# Two-hole bound state and the Ni valence satellite

## Statement

A band with one orbital per site is full or nearly full. Two electrons of opposite spin on one site repel each other with energy U > 0. Hole energies are counted upwards from the top of the filled band, so a hole deep in the band has a large positive energy. The normalised one-hole density of states per spin is ρ(e), with 0 ≤ e ≤ W. Its self-convolution is

R(E′) = ∫ ρ(e) ρ(E′ − e) de, with 0 ≤ E′ ≤ 2W.

Under the premises below the following holds.

**Bound state.** Two holes of opposite spin have a state split off above their continuum, at the energy Ω > 2W where

1 = U ∫ R(E′)/(Ω − E′) dE′,  (1)

provided that U exceeds a threshold. For a rectangular ρ the threshold is W/(2 ln 2).

**One-hole satellite.** Let n be the number of ↓ holes per site in the initial state, with no ↑ holes present. To first order in n, the removal spectrum of an ↑ electron has a satellite at Ω. Its weight, averaged over the band, is

S = n A ∫ ρ(e)/(Ω − e)² de, with 1/A = ∫ R(E′)/(Ω − E′)² dE′.  (2)

**Main band.** For a rectangular ρ and U above the threshold, the main band is narrowed by an amount proportional to n.

**Full band.** For n = 0 the satellite and the narrowing vanish, while the two-hole bound state remains. The model for the Ni valence satellite takes n > 0, and the model for Cu takes n = 0.

## Premises and conventions

1. The lattice is periodic with N sites, N → ∞, and the hopping amplitudes t_ij are real. The single orbital stands for the d band.
2. The temperature is zero. The ↑ band is full. The ↓ holes, n per site, occupy the lowest hole states, and the self-energy is kept to first order in n.
3. Pair propagation is local: the pair function at each total momentum is replaced by its average over total momentum.
4. Closed forms use the rectangular density ρ(e) = 1/W on 0 ≤ e ≤ W.
5. In every propagator E on the real axis means E + i0. The spectral function is −1/π times the imaginary part of the propagator.

## Proof

### Step 1. From electrons to holes

The electron Hamiltonian is

H_e = Σ_ijσ t_ij c†_iσ c_jσ + U Σ_i n_i↑ n_i↓.

Define the hole operator by h†_iσ = c_iσ, and let m_iσ = h†_iσ h_iσ = 1 − n_iσ. Then

c†_iσ c_jσ = h_iσ h†_jσ = δ_ij − h†_jσ h_iσ,

n_i↑ n_i↓ = 1 − m_i↑ − m_i↓ + m_i↑ m_i↓.

The hopping changes sign, each hole acquires the energy −U, and the hole-hole repulsion is again +U. Let ε_k be the band energy belonging to t_ij. Removing one electron from the full band changes the energy by −(ε_k + U). Adding the energy ε_max + U of the band top for each removed electron, and dropping the energy of the full band, gives

H = Σ_kσ e_k h†_kσ h_kσ + U Σ_i m_i↑ m_i↓, with e_k = ε_max − ε_k ≥ 0.  (3)

Real hopping gives ε_k = ε_−k, so the sign convention for the hole momentum does not affect e_k.

### Step 2. The ladder for two holes

Let |F⟩ be the full band, which is the vacuum of the holes. For total momentum Q, the states with one hole of each spin are

|k⟩ = h†_k↑ h†_(Q−k)↓ |F⟩.

The Fourier transform of the repulsion has the same matrix element U/N between any two of these states. With |v⟩ = N^(−1/2) Σ_k |k⟩, the Hamiltonian in this space is

H = H₀ + U |v⟩⟨v|, where H₀|k⟩ = (e_k + e_(Q−k)) |k⟩.

Let G₀ = 1/(E − H₀), and define

g_Q(E) = ⟨v|G₀|v⟩ = (1/N) Σ_k 1/(E − e_k − e_(Q−k)).

Expansion in U gives the ladder U + U g_Q U + U g_Q U g_Q U + …, a geometric series with the sum

T_Q(E) = U/(1 − U g_Q(E)).  (4)

The full resolvent is therefore

1/(E − H) = G₀ + G₀ |v⟩ T_Q ⟨v| G₀.  (5)

This also holds where the series diverges. Multiplying the right side of (5) from the left by E − H₀ − U|v⟩⟨v| gives

1 + |v⟩ (T_Q − U − U g_Q T_Q) ⟨v|G₀,

and the bracket vanishes by (4).

### Step 3. The local pair function

The average of g_Q over Q makes the two hole momenta independent:

g(E) = (1/N²) Σ_kp 1/(E − e_k − e_p) = ∫ R(E′)/(E − E′) dE′.  (6)

By premise 3 this replaces g_Q, and T_Q becomes T(E) = U/(1 − U g(E)). A pole of T outside the continuum requires 1 = U g(E), which is (1).

For E < 0 the integral in (6) is negative, so there is no solution with U > 0. For E > 2W it is positive and falls strictly towards zero as E grows. Hence there is one solution if U g(2W) > 1, with g(2W) taken as the limit from above, and none otherwise.

Near Ω, 1 − U g(E) ≈ −U g′(Ω)(E − Ω). Therefore

T(E) ≈ A/(E − Ω), with A = −1/g′(Ω) = 1/∫ R(E′)/(Ω − E′)² dE′ > 0.  (7)

Two holes created together on one site of the full band have the propagator

⟨v|1/(E − H)|v⟩ = g + g² T = g/(1 − U g).

Averaging over Q leaves this unchanged under premise 3. Since g(Ω) = 1/U, its residue at Ω is

P = A/U².  (8)

P is the weight of the bound state in the local two-hole spectrum.

### Step 4. The one-hole self-energy

Start with a single ↓ hole at the band top, in the state |i⟩ = h†_q↓|F⟩ with e_q = 0. This is an eigenstate of (3) with energy zero. Removing an ↑ electron adds an ↑ hole, so the propagator is

G_k(E) = ⟨i| h_k↑ [1/(E − H)] h†_k↑ |i⟩.

There is no ↑ hole in |i⟩, so h_k↑|i⟩ = 0 and no other time order contributes. The state h†_k↑|i⟩ is one of the pair states of Step 2, with Q = k + q. Its diagonal element in (5) is

G_k(E) = 1/(E − e_k) + (1/N) T_Q(E)/(E − e_k)².  (9)

Now let there be nN such holes. To first order in n their contributions add, and their energies tend to zero with n. The factor 1/N in (9) becomes n. The Dyson form 1/(E − e_k − Σ) expands as 1/(E − e_k) + Σ/(E − e_k)² + …, so comparison gives, with premise 3,

Σ(E) = n T(E), G_k(E) = 1/(E − e_k − n T(E)).  (10)

For a ↓ electron the result differs. Its removal leaves holes of ↓ spin alone, the term m_i↑ m_i↓ gives zero, and no satellite arises.

### Step 5. The satellite

Take U above the threshold and write e for e_k. Outside the interval 0 ≤ E ≤ 2W, T is real, and the poles of (10) follow from the sign of E − e − nT(E).

- For E < 0, T is positive, so the expression is negative and has no zero.
- For 2W < E < Ω, T is negative, so the expression is positive and has no zero.
- For E > Ω, T falls from +∞ to U, so the expression rises from −∞ to +∞ and has one zero.

This single pole is the satellite. Inserting (7) gives its position E_s:

E_s − Ω = nA/(Ω − e) + terms of order n².

Its weight is 1/(1 − nT′(E_s)). Here

−nT′(E_s) ≈ nA/(E_s − Ω)² ≈ (Ω − e)²/(nA),

which diverges as n → 0. To first order the weight is therefore

s(e) = nA/(Ω − e)².  (11)

Averaging over ρ(e) gives (2).

At large |E|, nT tends to the constant nU, so G_k tends to 1/E and the total spectral weight is 1. The interval from 0 to 2W thus retains 1 − s(e).

### Step 6. Closed forms for the rectangular band

With x = E/W, (6) becomes a double integral over the unit square:

W g = ∫₀¹ ∫₀¹ da db/(x − a − b).

The first integration gives ln(x − b) − ln(x − b − 1). The second, with the antiderivative y ln y − y of ln y, gives W g(E) = L(x), where

L(x) = x ln x − 2(x − 1) ln(x − 1) + (x − 2) ln(x − 2).  (12)

The linear terms cancel because x − 2(x − 1) + (x − 2) = 0. As x → 2 from above, L → 2 ln 2. The condition U g(2W) > 1 becomes

U > W/(2 ln 2).  (13)

Writing x_b = Ω/W, the bound state obeys L(x_b) = W/U. Differentiating (12) and using (7) gives

A = W²/ln[(x_b − 1)²/(x_b(x_b − 2))].  (14)

The average in (2) is elementary:

S = (nA/W)[1/(Ω − W) − 1/Ω] = nA/[Ω(Ω − W)].  (15)

A lower bound on Ω follows from convexity. The mean of R is W, and 1/(Ω − E′) is strictly convex in E′. Jensen's inequality gives 1/U = g(Ω) > 1/(Ω − W), and hence

Ω > U + W.  (16)

### Step 7. Narrowing of the main band

Inside the two-hole continuum T is complex. There Im g = −πR, and hence Im T = −πU²R/|1 − Ug|² ≤ 0. T is continuous on 0 ≤ E ≤ W, so near E = e the denominator of (10) is E − e − nT(e) to first order in n. The main line lies at

E*(e) = e + n Re T(e),  (17)

with half-width −n Im T(e). The two ends of the band are found from (12), with the logarithm of a negative argument y + i0 equal to ln|y| + iπ.

- At e = 0, L = −2 ln 2, so T(0) = U/(1 + 2(U/W) ln 2).
- At e = W, L = −iπ, so T(W) = U/(1 + iπU/W) and Re T(W) = U/(1 + π²U²/W²).

Define the main bandwidth as W* = E*(W) − E*(0). Then

W − W* = n [T(0) − Re T(W)] = nU [1/(1 + 2(U/W) ln 2) − 1/(1 + π²U²/W²)].  (18)

This is positive when π²U²/W² > 2(U/W) ln 2, that is, when U > 2W ln 2/π². Since 2 ln 2 < π, this value lies below the threshold (13). Whenever the bound state exists in this model and n > 0, the main band is narrowed.

### Step 8. The full band

For n = 0 the result for one hole does not need the ladder. The state h†_k↑|F⟩ contains one hole, so the repulsion in (3) gives zero and H h†_k↑|F⟩ = e_k h†_k↑|F⟩. The removal spectrum is a single line of weight 1 at e_k, for any U. Equations (15) and (18) agree with this, since both are proportional to n.

The pole (1) does not depend on n. It appears when two electrons of opposite spin are removed from one site. This completes the proof.

## Numerical illustration: a model of Cu with a full d band

The d band of Cu is represented by the rectangular one-orbital band with n = 0. The assumed width is W = 3 eV and the assumed repulsion is U = 8 eV, so the results belong to this model.

The threshold (13) is 2.16 eV. The assumed U exceeds it, so a bound state exists. Solving L(x_b) = W/U gives x_b = 3.730, and from this:

| Quantity | Value |
|---|---|
| Top of the two-hole continuum, 2W | 6.0 eV |
| Bound-state energy Ω | 11.19 eV |
| Lower bound U + W from (16) | 11.00 eV |
| Bound-state weight P in the local two-hole spectrum | 0.976 |
| Satellite weight per unit of n, S/n | 0.682 |
| Narrowing per unit of n, (W − W*)/n | 1.59 eV |

The last two rows are coefficients of n. With n = 0 they give S = 0 and W* = W. The one-hole spectrum of the model lies entirely between 0 and 3 eV and has no satellite. The local two-hole spectrum of the same full band has a bound state at 11.19 eV, which carries the fraction 0.976 of its weight.

The highest two-hole energy of the model is plotted against U, with the width held at W = 3 eV. Up to the threshold at 2.16 eV it stays at the top of the continuum, 2W. Above the threshold it is the bound-state energy Ω, which rises out of the continuum and approaches the lower bound U + W from above.

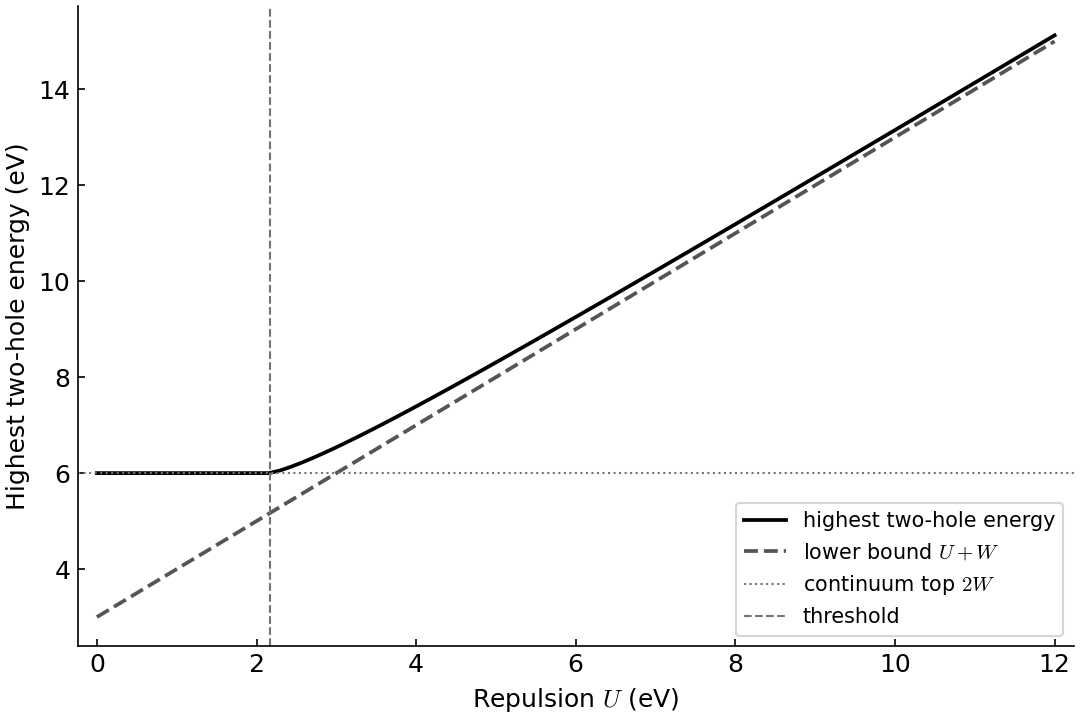

